# Rys roots and weights from moments, and their limits

## The integral to be evaluated

We use atomic units (bohr, hartree) and a model of one O–H bond in the process gas H₂O. Oxygen carries a normalised Gaussian $p_z\propto z\,e^{-\alpha r^2}$. Hydrogen, a distance $d$ along the $z$ axis, carries a normalised Gaussian $s\propto e^{-\beta r^2}$, with each $r$ measured from its own atom. The assumed values are $\alpha$ = 3 bohr⁻², $\beta$ = 1 bohr⁻² and $d$ = 1.8 bohr. The electron-repulsion integral $(pp|ss)$ is the Coulomb energy between the densities $p_z^2$ and $s^2$.

Two spherical Gaussian clouds of unit charge, with exponents $2\alpha$ and $2\beta$, have the Coulomb energy

$$V(d)=\frac{\operatorname{erf}(\sqrt\rho\,d)}{d}=2\sqrt{\frac{\rho}{\pi}}\int_0^1e^{-Tt^2}dt,\qquad \rho=\frac{2\alpha\beta}{\alpha+\beta},\quad T=\rho d^2 .$$

If $n$ is the spherical cloud on oxygen, then $p_z^2=4\alpha z^2n=n+\partial_z^2n/(4\alpha)$. Hence $(pp|ss)=V+V''/(4\alpha)$, and differentiating under the integral gives

$$(pp|ss)=\int_0^1Q(t^2)\,e^{-Tt^2}dt,\qquad Q(x)=2\sqrt{\frac{\rho}{\pi}}\left[1-\frac{\rho}{2\alpha}x+\frac{\rho T}{\alpha}x^2\right].\tag{1}$$

A Rys rule replaces such an integral by a finite sum $\sum_i w_iQ(t_i^2)$.

## The result

Take $T\ge0$ and write $x=t^2$. The moments of the weight are the Boys functions

$$F_m(T)=\int_0^1t^{2m}e^{-Tt^2}dt .$$

The $N$-point Rys rule consists of roots $t_i>0$ and weights $w_i$ that satisfy

$$\sum_{i=1}^Nw_i\,t_i^{2m}=F_m(T),\qquad m=0,\dots,2N-1.\tag{2}$$

By linearity it integrates every polynomial $Q(x)$ of degree at most $2N-1$.

Two classical rules describe its limits. The $2N$-point Gauss–Legendre rule for $\int_{-1}^1f\,dt$ has nodes $\pm\xi_i$, the zeros of the Legendre polynomial $P_{2N}$, and weights $\lambda_i$. The $2N$-point Gauss–Hermite rule for $\int_{-\infty}^\infty f\,e^{-s^2}ds$ has nodes $\pm h_i$, the zeros of the Hermite polynomial $H_{2N}$, and weights $\eta_i$. In both, the weights are fixed by the integrals of the polynomials of degree below $2N$, and mirror nodes have equal weights. Positive nodes are numbered in ascending order.

We prove four statements.

1. Equations (2) have a unique solution with distinct roots $0<t_i<1$ and positive weights.
2. For one root, $w_1=F_0$ and
$$t_1^2=\frac{F_1}{F_0}=\frac13-\frac{4T}{45}+\frac{8T^2}{945}+O(T^3).\tag{3}$$
3. At $T=0$, $t_i=\xi_i$ and $w_i=\lambda_i$.
4. As $T\to\infty$ at fixed $N$, $Tt_i^2\to h_i^2$ and $\sqrt T\,w_i\to\eta_i$.

## Route A: a polynomial built from the moments

### Roots and weights

Write $\langle f\rangle=\int_0^1f(t^2)e^{-Tt^2}dt$, so that $\langle x^m\rangle=F_m$. Collect the unknown nodes $x_i=t_i^2$ in the polynomial

$$R_N(x)=\prod_{i=1}^N(x-x_i)=x^N+\sum_{k=0}^{N-1}c_kx^k .$$

For $j<N$, the product $x^jR_N$ has degree at most $2N-1$ and vanishes at every node. Equations (2) therefore require $\langle x^jR_N\rangle=0$, which is the linear system

$$\sum_{k=0}^{N-1}F_{j+k}\,c_k=-F_{j+N},\qquad j=0,\dots,N-1.\tag{4}$$

Its matrix is positive definite, because its quadratic form is the integral $\langle f^2\rangle$ of the square of a nonzero polynomial. So (4) determines $R_N$ uniquely.

Suppose this $R_N$ changed sign at fewer than $N$ points of $(0,1)$. Let $u$ be the product of the linear factors that vanish at those points. Then $uR_N$ would keep one sign, while (4) demands $\langle uR_N\rangle=0$. This contradiction shows that $R_N$ has $N$ simple zeros in $(0,1)$.

Let $\ell_i$ be the polynomial of degree $N-1$ that equals 1 at $x_i$ and 0 at the other nodes, and set $w_i=\langle\ell_i\rangle$, as (2) requires. Divide any polynomial $f$ of degree at most $2N-1$ by $R_N$, so that $f=qR_N+r$ with $q$ and $r$ of degree below $N$. Since $\langle qR_N\rangle=0$ and $r(x_i)=f(x_i)$,

$$\langle f\rangle=\langle r\rangle=\sum_iw_if(x_i).$$

This proves (2). Choosing $f=\ell_i^2$ gives $w_i=\langle\ell_i^2\rangle>0$, which completes statement 1.

The degree cannot be raised, because $R_N^2$ has a positive integral and a zero quadrature sum. The quadratic $Q$ in (1) therefore needs two roots.

### One root and two roots

For $N=1$, equations (2) read $w_1=F_0$ and $w_1x_1=F_1$. Expanding the exponential and integrating term by term gives

$$F_m=\sum_{k=0}^\infty\frac{(-T)^k}{k!\,(2m+2k+1)},\qquad x_1=\frac{\frac13-\frac T5+\frac{T^2}{14}-\dots}{1-\frac T3+\frac{T^2}{10}-\dots}.$$

Dividing the two series yields (3).

For $N=2$, put $\Delta=F_0F_2-F_1^2$. Cramer's rule for (4) and the quadratic formula give

$$c_0=\frac{F_1F_3-F_2^2}{\Delta},\qquad c_1=\frac{F_1F_2-F_0F_3}{\Delta},\qquad x_{1,2}=\frac{-c_1\mp\sqrt{c_1^2-4c_0}}{2}.\tag{5}$$

The first two moment equations then give

$$w_1=\frac{F_0x_2-F_1}{x_2-x_1},\qquad w_2=\frac{F_1-F_0x_1}{x_2-x_1}.\tag{6}$$

### The limit $T=0$

Rodrigues' formula makes $P_{2N}$ proportional to the $2N$-th derivative of $(t^2-1)^{2N}$. Integrating by parts $2N$ times shows that $\int_{-1}^1t^{2j}P_{2N}\,dt=0$ for $j<N$. The integrand is even, so the integral over $[0,1]$ vanishes too. Thus $P_{2N}$, read as a polynomial of degree $N$ in $x$, is a multiple of $R_N$, and $t_i=\xi_i$.

Applied to $t^{2m}$ with $m<N$, the Gauss–Legendre rule gives $2\sum_i\lambda_i\xi_i^{2m}=2F_m(0)$. These $N$ equations fix the weights at distinct nodes, so $w_i=\lambda_i$.

### The limit of large $T$

Substituting $s=\sqrt T\,t$ turns (2) into

$$\sum_i(\sqrt T\,w_i)(Tx_i)^m=\int_0^{\sqrt T}s^{2m}e^{-s^2}ds=\tfrac12\Gamma(m+\tfrac12)\,(1-\varepsilon_m),\qquad\varepsilon_m=\frac{\Gamma(m+\frac12,T)}{\Gamma(m+\frac12)}.\tag{7}$$

Here $\Gamma(a,T)$ is the upper incomplete gamma function. The fraction $\varepsilon_m$ is the part of the half-line moment that lies beyond $s=\sqrt T$, and it tends to zero as $T\to\infty$.

The limiting moments belong to the positive weight $e^{-s^2}$ on the half-line. Their matrix in (4) is again positive definite and their polynomial has simple zeros. The scaled nodes and weights are therefore continuous functions of the moments at this limit, and they converge to the half-line rule.

Rodrigues' formula $H_{2N}=e^{s^2}\,d^{2N}e^{-s^2}/ds^{2N}$ and $2N$ integrations by parts give $\int_0^\infty s^{2j}H_{2N}\,e^{-s^2}ds=0$ for $j<N$, again by evenness. The limiting nodes are thus $h_i^2$. Halving the Gauss–Hermite sum for $s^{2m}$ identifies the limiting weights as $\eta_i$, which proves statement 4.

## Route B: an eigenvalue problem

### Multiplication by $t$ as a matrix

Extend the interval symmetrically and define the inner product

$$(f,g)=\frac12\int_{-1}^1f(t)\,g(t)\,e^{-Tt^2}dt .$$

Gram–Schmidt orthogonalisation of $1,t,t^2,\dots$ gives orthonormal polynomials $\phi_k$ of degree $k$ and parity $(-1)^k$. We choose positive leading coefficients, so $\phi_0=F_0^{-1/2}$. The element $(t\phi_k,\phi_j)=(\phi_k,t\phi_j)$ vanishes for $|j-k|>1$ by orthogonality and for $j=k$ by parity. Hence

$$t\phi_k=b_{k+1}\phi_{k+1}+b_k\phi_{k-1},\qquad b_0=0.$$

For $k\ge1$, $b_k$ is the leading coefficient of $\phi_{k-1}$ divided by that of $\phi_k$. It is positive, and the Cauchy–Schwarz inequality gives $b_k\le1$.

Let $J$ be the $2N\times2N$ matrix of $(\phi_j,t\phi_k)$, indexed from 0. It has a zero diagonal and $b_1,\dots,b_{2N-1}$ on both neighbouring diagonals. For $m\le2N-1$, column 0 of $J^m$ holds the expansion coefficients of $t^m\phi_0$, since the degree stays within the basis. The squared length of that column is

$$(J^{2m})_{00}=(t^m\phi_0,t^m\phi_0)=F_m/F_0 .$$

### The spectrum gives the rule

Let $v$ be a unit eigenvector of $J$. The rows of the eigenvalue equation determine all its components from the first, $v_0$. Therefore $v_0\ne0$ and each eigenvalue is simple. Each eigenvalue equals $(f,tf)$ for a normalised polynomial $f$, so it lies in $(-1,1)$.

Reversing the signs of the odd components reverses the eigenvalue. As the order of $J$ is even and the eigenvalues are simple, they form $N$ nonzero pairs $\pm t_i$, and each pair shares one value $v_{0,i}^2$. The spectral theorem gives $(J^{2m})_{00}=\sum_i2v_{0,i}^2t_i^{2m}$, which is (2) with

$$w_i=2F_0\,v_{0,i}^2>0.\tag{8}$$

Conversely, take any solution of (2) with distinct roots and positive weights. Placing weights $w_i/2$ at $\pm t_i$ reproduces the integrals of all polynomials through degree $4N-1$. The square matrix with entries $\sqrt{w_i/2}\,\phi_k(\pm t_i)$ is then orthogonal and diagonalises $J$. The solution is thus the one just found, which proves statement 1.

Expanding along the last row shows that the characteristic polynomials of the leading $k\times k$ blocks of $J$ obey

$$D_{k+1}=tD_k-b_k^2D_{k-1},\qquad D_0=1,\quad D_1=t.\tag{9}$$

This is also the recurrence of the $\phi_k$ scaled to leading coefficient 1. The zeros of $\phi_k$ are therefore eigenvalues of a block and lie in $(-1,1)$.

### The matrix elements

Define $g_k=e^{-T}\phi_k(1)^2$, which is positive. Comparing leading coefficients gives $(t\phi_k',\phi_k)=k$ and $(\phi_k',\phi_{k-1})=k/b_k$. Integrating the derivative of $\frac12t\phi_k^2e^{-Tt^2}$ over $[-1,1]$ then yields

$$2k+1-2T(b_k^2+b_{k+1}^2)=g_k.\tag{10}$$

The same step for $\frac12\phi_k\phi_{k-1}e^{-Tt^2}$ yields $k/b_k-2Tb_k=e^{-T}\phi_k(1)\phi_{k-1}(1)$. Multiplying by $b_k$ and squaring gives

$$(k-2Tb_k^2)^2=b_k^2\,g_k\,g_{k-1}.\tag{11}$$

For $T>0$, start from $g_0=e^{-T}/F_0$. Alternating (10) and (11) produces $b_1,g_1,b_2,g_2,\dots$ and hence all of $J$.

### One root

For $N=1$ the eigenvalues are $\pm b_1$ and $v_0^2=1/2$. So $w_1=F_0$ and $x_1=b_1^2=F_1/F_0$.

Equation (10) with $k=0$ reads $1-2Tx_1=g_0$. Since $dF_0/dT=-x_1F_0$, we have $dg_0/dT=-(1-x_1)g_0$, and therefore

$$2T\frac{dx_1}{dT}=1-3x_1-2Tx_1(1-x_1).$$

The ratio $F_1/F_0$ is analytic at $T=0$, so insert $x_1=a_0+a_1T+a_2T^2+\dots$ and match powers:

$$3a_0=1,\qquad5a_1=-2a_0(1-a_0),\qquad7a_2=-2a_1(1-2a_0).$$

The solution is $a_0=1/3$, $a_1=-4/45$ and $a_2=8/945$, which is (3).

### The limit $T=0$

Equation (10) gives $g_k=2k+1$, and (11) gives $b_k^2=k^2/(4k^2-1)$. With these coefficients, (9) is the recurrence of the Legendre polynomials scaled to leading coefficient 1. Hence $D_{2N}\propto P_{2N}$ and $t_i=\xi_i$. Weights $w_i$ at $\pm\xi_i$ reproduce $\int_{-1}^1f\,dt$ through degree $4N-1$, so they are the $\lambda_i$.

### The limit of large $T$

For $T\ge1$, put $u(s)=\phi_k(s/\sqrt T)$. Restricting the normalisation integral of $\phi_k$ to $|t|\le T^{-1/2}$ gives $\int_{-1}^1u^2ds\le2e\sqrt T$. All norms on polynomials of a fixed maximum degree are equivalent, so the coefficients of $u$ are $O(T^{1/4})$. It follows that $\phi_k(1)=u(\sqrt T)=O(T^{k/2+1/4})$ and

$$g_k=O(T^{k+1/2}e^{-T})\to0 .$$

Since $b_k\le1$, equation (11) forces $Tb_k^2\to k/2$. With coefficients $k/2$, (9) is the recurrence of $2^{-k}H_k$. The positive eigenvalues of $\sqrt T\,J$ therefore tend to the $h_i$.

The limiting matrix represents multiplication by $s$ among the orthonormal Hermite polynomials. The argument that led to (8), with total weight $\sqrt\pi$ in place of $2F_0$, gives $\eta_i=\sqrt\pi\,v_{0,i}^2$ for its eigenvectors. Eigenvectors of simple eigenvalues vary continuously, and $2\sqrt T\,F_0\to\sqrt\pi$. Hence $\sqrt T\,w_i\to\eta_i$.

## Two roots for the water model

For $N=2$, the polynomials $P_4\propto35t^4-30t^2+3$ and $H_4\propto4s^4-12s^2+3$, together with (6) and the limiting moments, give

$$\xi_{1,2}^2=\frac{15\mp2\sqrt{30}}{35},\quad\lambda_{1,2}=\frac{18\pm\sqrt{30}}{36},\quad h_{1,2}^2=\frac{3\mp\sqrt6}{2},\quad\eta_{1,2}=\frac{\sqrt\pi\,(3\pm\sqrt6)}{12}.$$

The model has $\rho$ = 1.50 bohr⁻² and $T$ = 4.86. Route A uses $F_0$ = 0.401268, $F_1$ = 0.0404853, $F_2$ = 0.0116981 and $F_3$ = 0.00522017 in (5) and (6). Route B starts from $F_0$, finds $b_1^2$ = 0.100894, $b_2^2$ = 0.188053 and $b_3^2$ = 0.241685, and diagonalises the $4\times4$ matrix $J$.

| Quantity | Route A | Route B | Rule at $T=0$ | Large-$T$ form at the model's $T$ |
|---|---|---|---|---|
| $t_1^2$ | 0.050821 | 0.050821 | 0.11559 | 0.056637 |
| $t_2^2$ | 0.47981 | 0.47981 | 0.74156 | 0.56065 |
| $w_1$ | 0.35443 | 0.35443 | 0.65215 | 0.36512 |
| $w_2$ | 0.046837 | 0.046837 | 0.34785 | 0.036884 |

The two-root sum for the model integral (1) is

$(pp|ss)=w_1Q(t_1^2)+w_2Q(t_2^2)$ = 0.57984 hartree.

One root gives 0.55427 hartree, which is 4.4% too low. The shortfall is the $x^2$ coefficient of $Q$ times $\langle R_1^2\rangle=\Delta/F_0$.

The large-$T$ form, with nodes $h_i^2/T$ and weights $\eta_i/\sqrt T$, amounts to setting every $\varepsilon_m$ in (7) to zero. At the model's $T$, $\varepsilon_0$ is 0.18% but $\varepsilon_3$ is 20.5%, and the second node $t_2^2$ comes out 17% too high.

Setting every $\varepsilon_m$ to zero becomes accurate only as $T$ grows, as the plot of the two nodes (5) against $T$ shows for $N=2$. The nodes start near the Legendre values $\xi_i^2$, fall with increasing $T$ and approach the Hermite forms $h_i^2/T$ from below. The water model, at $T$ = 4.86, lies in the crossover, where neither limit gives the nodes accurately.

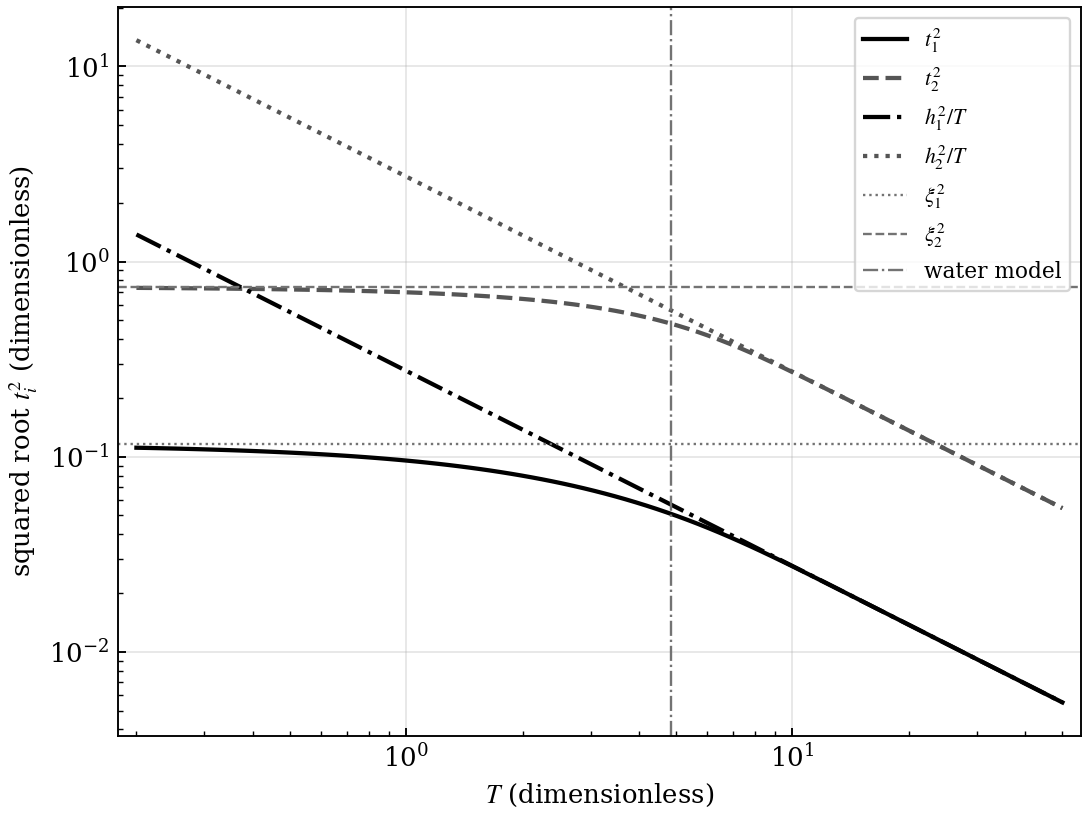

Extending the $t$ integral to infinity also replaces $V$ by $1/d$. The large-$T$ form therefore returns $1/d+1/(2\alpha d^3)$ = 0.58413 hartree, the monopole and quadrupole energy of separated clouds. This is 0.74% above the model's integral.

## What each route assumes

**Both routes** take $T$ real and non-negative, so the weight is positive and the substitution $s=\sqrt T\,t$ is available for $T>0$. Both take $Q$ to be a polynomial in $t^2$ of degree at most $2N-1$. Both hold $N$ fixed as $T\to\infty$.

**Route A** takes the $2N$ moments $F_0,\dots,F_{2N-1}$ as input. Its construction uses the positivity of the weight and polynomial division. The Gaussian form enters afterwards, through the series for $F_m$ and the scaling (7). It identifies the limits by Rodrigues' formulas, and the large-$T$ step uses the continuity of simple zeros in the coefficients of a polynomial.

**Route B** uses the even extension of the weight and the spectral theorem for real symmetric matrices. Its equations (10) and (11) rest on the logarithmic derivative $-2Tt$ of the Gaussian and on the end points $\pm1$. Its numerical inputs are $T$ and $F_0$; the recursion divides by $T$, so $T=0$ is solved separately. It identifies the limits by the Legendre and Hermite recurrences, and the large-$T$ step uses the bound on $g_k$ and the continuity of simple eigenvalues and their eigenvectors.